Edge shear in a die attach: from two sites to the continuous joint

A die (layer 1) is joined to a substrate (layer 2) over a length L by an attach of shear modulus G and thickness g. The layers have plane-strain moduli E₁, E₂ and thicknesses h₁, h₂. The assembly is free of stress at a reference temperature and then undergoes a uniform temperature change ΔT. For elastic joining without bending, the shear stress at the edge of the attach is

τₑ = G Δα ΔT tanh(qL/2)/(g q),   q² = (G/g)[1/(E₁h₁) + 1/(E₂h₂)],   (1)

where Δα is the mismatch of the expansion coefficients that hold under plane strain, as defined in comment 2.

1. At “elastic joining without bending”: the premises

The coordinate x runs along the joint from −L/2 to L/2, y runs across its width and z through its thickness. Forces are counted per unit width. Both layers have length L and are isotropic and linearly elastic, with constants that do not depend on temperature. Supports that exert no force along x keep them flat. Each layer has one displacement along x, u₁(x) or u₂(x), which is the same throughout its thickness, and the normal stress σ_z is set to zero in its elastic law. The attach is a bed of independent linear shear springs. It stays bonded to both layers and carries no tension along x. The ends of the layers are free of force along x. These premises and the transverse constraint of comment 2 are the range of validity of (1).

The slip is s = u₂ − u₁, and the shear stress is τ = κs with κ = G/g. A positive τ pulls the die towards +x and the substrate towards −x. The edge shear is τₑ = κs(L/2).

2. At “plane-strain moduli”: the expansion coefficient changes too

Take a layer with Young's modulus Y, Poisson's ratio ν and linear expansion coefficient α. With σ_z = 0, Hooke's law reads

ε_x = (σ_x − νσ_y)/Y + αΔT,   ε_y = (σ_y − νσ_x)/Y + αΔT.

Solving the second relation for σ_y and inserting it in the first gives

ε_x = (1 − ν²)σ_x/Y + (1 + ν)αΔT − νε_y.

Plane strain means ε_y = 0. The constraint that turns Y into E = Y/(1 − ν²) therefore also turns α into (1 + ν)α, and the mismatch in (1) is

Δα = (1 + ν₂)α₂ − (1 + ν₁)α₁.   (2)

If both layers are instead made to follow the free transverse expansion of the die, ε_y = α₁ΔT, the moduli stay the same and the mismatch becomes (1 + ν₂)(α₂ − α₁). Definition (2) is used from here on. The mismatch strain is written m = ΔαΔT. Inequalities are stated for m > 0; reversing ΔT reverses every slip and every force.

3. At “q”: why the two compliances add

Let N be the tensile force in the die. No net force acts on a cross-section of the assembly, so the substrate carries −N. The strains of the layers are

du₁/dx = (1 + ν₁)α₁ΔT + N/(E₁h₁),
du₂/dx = (1 + ν₂)α₂ΔT − N/(E₂h₂).

One force stretches the die and compresses the substrate, and both effects reduce the gradient of the slip. Subtracting the strains, and balancing the forces on a short piece of the die, gives

ds/dx = m − JN,   dN/dx = −κs,   J = 1/(E₁h₁) + 1/(E₂h₂).   (3)

Hence d²s/dx² = q²s with q² = κJ. The free ends have N = 0, which means ds/dx = m there. With the abbreviation λ = qL/2, the solution is

s(x) = m sinh(qx)/(q cosh λ),   N(x) = (m/J)[1 − cosh(qx)/cosh λ].   (4)

The magnitude of the slip grows from zero at the centre to its largest value at the ends. Multiplying s(L/2) by κ gives (1), in the form

τₑ = τ∞ tanh λ,   τ∞ = κm/q = m√(κ/J).   (5)

This is the general statement with which the discrete model is to be compared.

4. At “joint”: the smallest model has two sites

A site is a point at which a single shear spring connects die and substrate. With one site, that spring is the sole force on the die along x. Equilibrium then makes its force vanish, and there is no shear. Two sites can carry equal and opposite forces, so two is the smallest number that gives a stress.

Define a cell as a left site with slip s₋ and a right site with slip s₊. Each has a spring of stiffness κw, where w is the length of attach that the spring represents. Between the sites lies a link, made of one bar of die and one bar of substrate, each of effective length ℓ. The die bar carries a tension F and the substrate bar carries −F. Each bar lengthens by ℓ times its strain, so

s₊ − s₋ = ℓ(m − JF).   (6)

Let N₋ and N₊ be the tensions applied to the die at the left and right ends of the cell, with opposite forces applied to the substrate. Force balance at the two sites requires

N₋ = F + κws₋,   N₊ = F − κws₊.   (7)

For a free joint N₋ = N₊ = 0, so s₋ = −s₊ and F = κws₊. Equation (6) becomes 2s₊ = ℓ(m − q²ws₊). The edge shear of the two-site model is the spring force divided by w:

τ₊ = κs₊ = κmℓ/(2 + q²wℓ).   (8)

The positive lengths w and ℓ are the two parameters of the model, and they remain to be chosen.

5. At “tanh”: two sites already contain it

Replace w and ℓ by a pure number θ and a length Λ, defined through

c = 1 + q²wℓ = cosh θ,   ℓ = Λ sinh θ,   θ > 0.   (9)

The denominator of (8) is 1 + cosh θ. Since sinh θ/(1 + cosh θ) = tanh(θ/2),

τ₊ = κmΛ tanh(θ/2).   (10)

This has the form of (1) for any w and ℓ. It coincides with (1) when Λ = 1/q and θ = qL. Comments 7 and 8 obtain these two values from the discrete model itself, without use of the solution (4).

6. At “L”: what the geometric choice of parameters gives

Give each site half of the attach and give the link the length of the joint, so that w = L/2 and ℓ = L. Then q²wℓ = 2λ², and (8) gives

τ₊ = τ∞ λ/(1 + λ²),   F = (m/J) λ²/(1 + λ²).   (11)

For small λ the factor λ/(1 + λ²) begins as λ − λ³, while tanh λ begins as λ − λ³/3. Both have the leading term τ∞λ = κmL/2. This is the shear obtained when each layer expands freely and the attach takes up the whole mismatch.

For large λ the two results part. The factor in (11) reaches a maximum of 1/2 at λ = 1 and then falls to zero, whereas tanh λ rises to 1. The second formula of (11) gives the reason. The force tends to m/J, the value at which the two layers have equal strain. The geometric choice spreads this bounded force over a length L/2 that grows without bound. A two-site model with a finite shear in a long joint needs a w that stays finite.

7. Between the lines: two cells in a row are again one cell

Introduce p = m − JN at each end of a cell. By (3), this is the quantity that equals ds/dx in the continuous joint. Eliminating F between (6) and (7) gives

p₋ = (s₊ − s₋)/ℓ − q²ws₋,   p₊ = (s₊ − s₋)/ℓ + q²ws₊.   (12)

The temperature has dropped out of these relations and enters through the end condition, p = m at a free end.

Join two identical cells, and call the slips at the left end, the junction and the right end s₋, s₀ and s₊. The force, and hence p, is continuous at the junction:

(s₀ − s₋)/ℓ + q²ws₀ = (s₊ − s₀)/ℓ − q²ws₀.

The solution is s₀ = (s₋ + s₊)/(2c). Inserting it in the relation for the right end of the right cell gives

p₊ = (s₊ − s₋)/(2cℓ) + q²w(1 + 1/c)s₊,

and the left end gives the corresponding expression with −q²w(1 + 1/c)s₋ as its last term. These are the relations (12) for a single cell with the parameters

ℓ′ = 2cℓ,   w′ = w(1 + 1/c).   (13)

It follows that c′ = 1 + 2(c − 1)(c + 1) = 2c² − 1, which is cosh 2θ. Also ℓ′ = 2Λ sinh θ cosh θ = Λ sinh 2θ. Joining two equal cells thus doubles θ and leaves Λ unchanged. Eliminating the junction has involved no approximation.

8. At “tanh(qL/2)/q”: the two-site parameters of a continuous joint

Cut the joint into n cells of length d = L/n, with n a power of 2, and give each cell the geometric parameters w = d/2 and ℓ = d. For one such cell, cosh θ = 1 + q²d²/2, so sinh(θ/2) = qd/2 = λ/n. Repeated use of (13) reduces the whole chain to one cell with

θₙ = 2n arsinh(λ/n),   Λₙ = 1/[q√(1 + λ²/n²)].

By (10), the edge shear of the chain is

τₙ = τ∞ tanh[n arsinh(λ/n)]/√(1 + λ²/n²).   (14)

For n = 1 this returns (11). As n grows, θₙ tends to qL and Λₙ tends to 1/q, so (14) tends to (1). Converting the limits back with (9) gives the matched parameters

w = tanh(qL/2)/q,   ℓ = sinh(qL)/q.   (15)

With them the denominator of (8) is 2 + 2 sinh²λ = 2 cosh²λ, and the numerator is 2κm sinh λ cosh λ/q. The two-site model then gives τ₊ = τ∞ tanh λ, which is exactly (1) at every joint length.

For a short joint, (15) reduces to w = L/2 and ℓ = L. For a long joint, w tends to 1/q, which is therefore the length over which the force m/J passes from one layer to the other. The coefficient 1/ℓ, which couples the two ends in (12), then decays as 2q exp(−qL).

9. Beside the general statement: the match holds under end loads too

The continuous solution with prescribed end slips s₋ and s₊ is

s(x) = [s₊ sinh(λ + qx) + s₋ sinh(λ − qx)]/sinh 2λ.

Its slope at the right end is

q(s₊ cosh 2λ − s₋)/sinh 2λ = q(s₊ − s₋)/sinh 2λ + q s₊ tanh λ.

This is p₊ of (12) with the parameters (15), and the left end agrees in the same way. The coefficient of s₋ fixes ℓ, after which the coefficient of s₊ fixes w. Thus (15) is the one pair of parameters for which two sites respond to arbitrary end loads N₋ and N₊ as the continuous joint does.

A finite chain of geometric cells gives too small an edge shear. The ratio arsinh(t)/t is below 1 and falls as t grows, so the numerator of (14) is below tanh λ and rises with n. The denominator is above 1 and falls with n. Hence τₙ approaches τₑ from below. Expansion in 1/n gives

(τₑ − τₙ)/τ∞ = (λ²/n²)[(tanh λ)/2 + λ/(6 cosh²λ)] + O(1/n⁴).

If the joint is lengthened at fixed cell length d, the ratio τₙ/τₑ tends to 1/√(1 + q²d²/4). In that limit, a relative shortfall of at most δ requires

qd ≤ 2√[1/(1 − δ)² − 1].   (16)

The cell length that is needed is set by 1/q.

The edge shear, in units of τ∞, is plotted against λ = qL/2 for the continuous joint, which two matched sites reproduce exactly, and for chains (14) with the number of geometric cells held at n = 1, 4 and 16. All the curves agree for a short joint, but the continuous result levels off at τ∞, whereas each chain passes through a maximum and then falls towards zero. More cells postpone the departure, since a chain follows (1) only while its cells are short compared with 1/q.

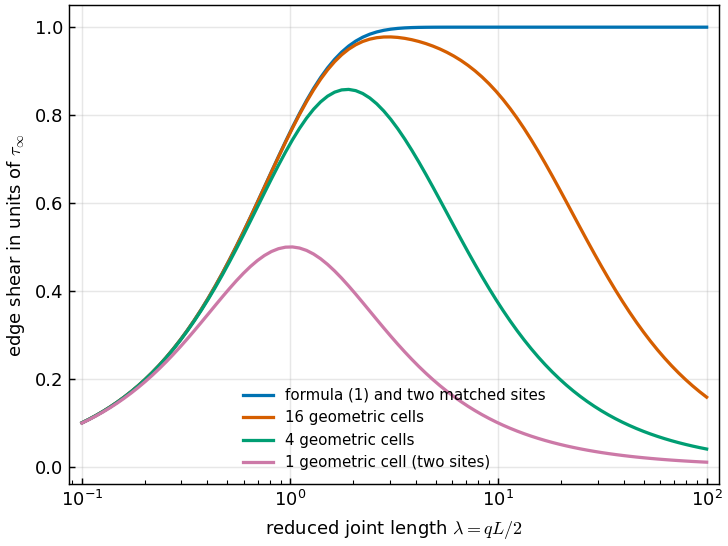

10. At “edge”: the link force of the matched cell is not the force at the centre

With the matched parameters, the link force is F = κws₊ = (m/J)(1 − 1/cosh²λ). By (4), the force at the centre of the continuous die is

N(0) = (m/J)(1 − 1/cosh λ),   (17)

which is smaller. The link force is an internal variable of the cell, and the match of comment 9 concerns the ends.

To obtain (17) from sites, join two matched cells of length L/2. Each has w = tanh(λ/2)/q, ℓ = sinh(λ)/q and c = cosh λ. The free joint has s₋ = −s₊, so s₀ = 0. At the right end, (12) gives m = cs₊/ℓ, and once more s₊ = m tanh(λ)/q. At the junction it gives p = s₊/ℓ = m/cosh λ. The force there is (m − p)/J, which is (17).

11. At “E₁, E₂”: which changes raise the shear

Put r = 2λ/sinh 2λ, which falls from 1 for a short joint to 0 for a long one. Let φ = 1/(JE₁h₁) be the die's share of the compliance J. Logarithmic differentiation of (1), with m and the remaining parameters fixed, gives

∂ln τₑ/∂ln L = r,
∂ln τₑ/∂ln g = −(1 + r)/2,
∂ln τₑ/∂ln(E₁h₁) = φ(1 − r)/2.   (18)

In a short joint the edge shear is proportional to L/g, and the stiffness of the layers drops out. In a long joint it is proportional to 1/√g, and the length drops out. The last derivative is positive, so a stiffer die raises the edge shear. The rise is bounded: for a rigid die J tends to 1/(E₂h₂), and (1) holds with q² = κ/(E₂h₂).

12. In numbers: a model of 4H-SiC on copper with sintered silver

The die stands for a 4H-SiC chip. It is an isotropic model solid with the assumed values Y₁ = 450 GPa, ν₁ = 0.2 and α₁ = 4 ppm/K.

For copper, the compiled room-temperature elastic constants (Blaschke) are C₁₁ = 168.3 GPa, C₁₂ = 121.2 GPa and C₄₄ = 75.7 GPa. The compiled expansion coefficient (Kaye and Laby Online) is α₂ = 16.5 ppm/K. The substrate is modelled as isotropic, with bulk modulus B = (C₁₁ + 2C₁₂)/3 and with a shear modulus μ equal to the mean of the Voigt and Reuss values,

μ_V = (C₁₁ − C₁₂ + 3C₄₄)/5,
μ_R = 5(C₁₁ − C₁₂)C₄₄/[4C₄₄ + 3(C₁₁ − C₁₂)].

This gives μ = 47.5 GPa, Y₂ = 9Bμ/(3B + μ) = 128 GPa and ν₂ = (3B − 2μ)/(6B + 2μ) = 0.345.

For silver, the compiled room-temperature constants (Blaschke) are C₁₁ = 123.99 GPa, C₁₂ = 93.67 GPa and C₄₄ = 46.12 GPa. The same mean gives 29.6 GPa. The sintered attach is given an assumed fraction 0.25 of this modulus, so G = 7.39 GPa. The results below rest on these assumed parameters and are those of the model.

Take h₁ = 0.2 mm, h₂ = 0.3 mm, g = 0.05 mm, L = 4 mm and heating by ΔT = 50 K. Then

E₁ = 469 GPa and E₁h₁ = 93750 N/mm,
E₂ = 145 GPa and E₂h₂ = 4.35 × 10⁴ N/mm,
κ = 148 GPa/mm, 1/q = 0.448 mm and λ = 4.46.

The die is the stiffer layer, with φ = 0.317. Equation (2) gives Δα = 17.4 ppm/K and m = 8.69 × 10⁻⁴. Using the bare difference α₂ − α₁ = 12.5 ppm/K with the plane-strain moduli would lower every stress in (4) and (5) by the factor 0.719.

13. In numbers: two sites against the continuous joint

The matched parameters (15) are w = 0.448 mm and ℓ = 1680 mm. Equation (8) then gives an edge slip of 390 nm and an edge shear of 57.6 MPa. The general formula (1) gives 57.6 MPa. The geometric choice (11) gives 12.3 MPa, and free expansion of both layers would give κmL/2 = 257 MPa. The three-site result (17) puts the centre of the die under a tensile stress along x of N(0)/h₁ = 126 MPa.

The first table varies the joint length with everything else fixed. Stresses are in MPa.

L (mm) | λ | two sites, geometric | two sites, matched | formula (1)
0.500 | 0.558 | 24.5 | 29.2 | 29.2
1 | 1.12 | 28.6 | 46.4 | 46.4
2 | 2.23 | 21.5 | 56.3 | 56.3
4.00 | 4.46 | 12.3 | 57.6 | 57.6
8 | 8.92 | 6.37 | 57.6 | 57.6

The second table keeps L = 4 mm and refines the chain of geometric cells according to (14).

n | d (mm) | τₙ (MPa) | τₙ/τₑ
1 | 4.00 | 12.3 | 0.213
2 | 2 | 23.5 | 0.407
4 | 1 | 38.4 | 0.667
8 | 0.500 | 50.3 | 0.873
16 | 0.250 | 55.5 | 0.963
32 | 0.125 | 57.0 | 0.990

For δ = 0.01, the long-joint condition (16) asks for cells no longer than 0.128 mm.

At L = 4 mm the three derivatives (18) are 0.00238 for the length, −0.501 for the attach thickness and 0.158 for the stiffness of the die. A rigid die would raise the edge shear to 69.6 MPa.

14. At “ΔT”: the swing that a shear limit allows

Give the attach an assumed elastic limit in shear of τ_lim = 80 MPa. The edge shear of the example lies below it. Since tanh λ < 1, equation (5) shows that a joint of any length stays below the limit as long as the magnitude of ΔT does not exceed

ΔT∞ = τ_lim/[Δα√(κ/J)] = 69.5 K.

For a larger swing, setting τₑ = τ_lim in (5) gives the greatest admissible length,

L_max = (2/q) artanh(ΔT∞/ΔT).

At ΔT = 100 K this is 0.768 mm. Alternatively, the condition τ∞ ≤ τ_lim keeps a joint of any length within the limit, and it requires

g ≥ G(ΔαΔT)²/(Jτ_lim²).

For the same swing of 100 K, the model attach must then be at least 0.104 mm thick.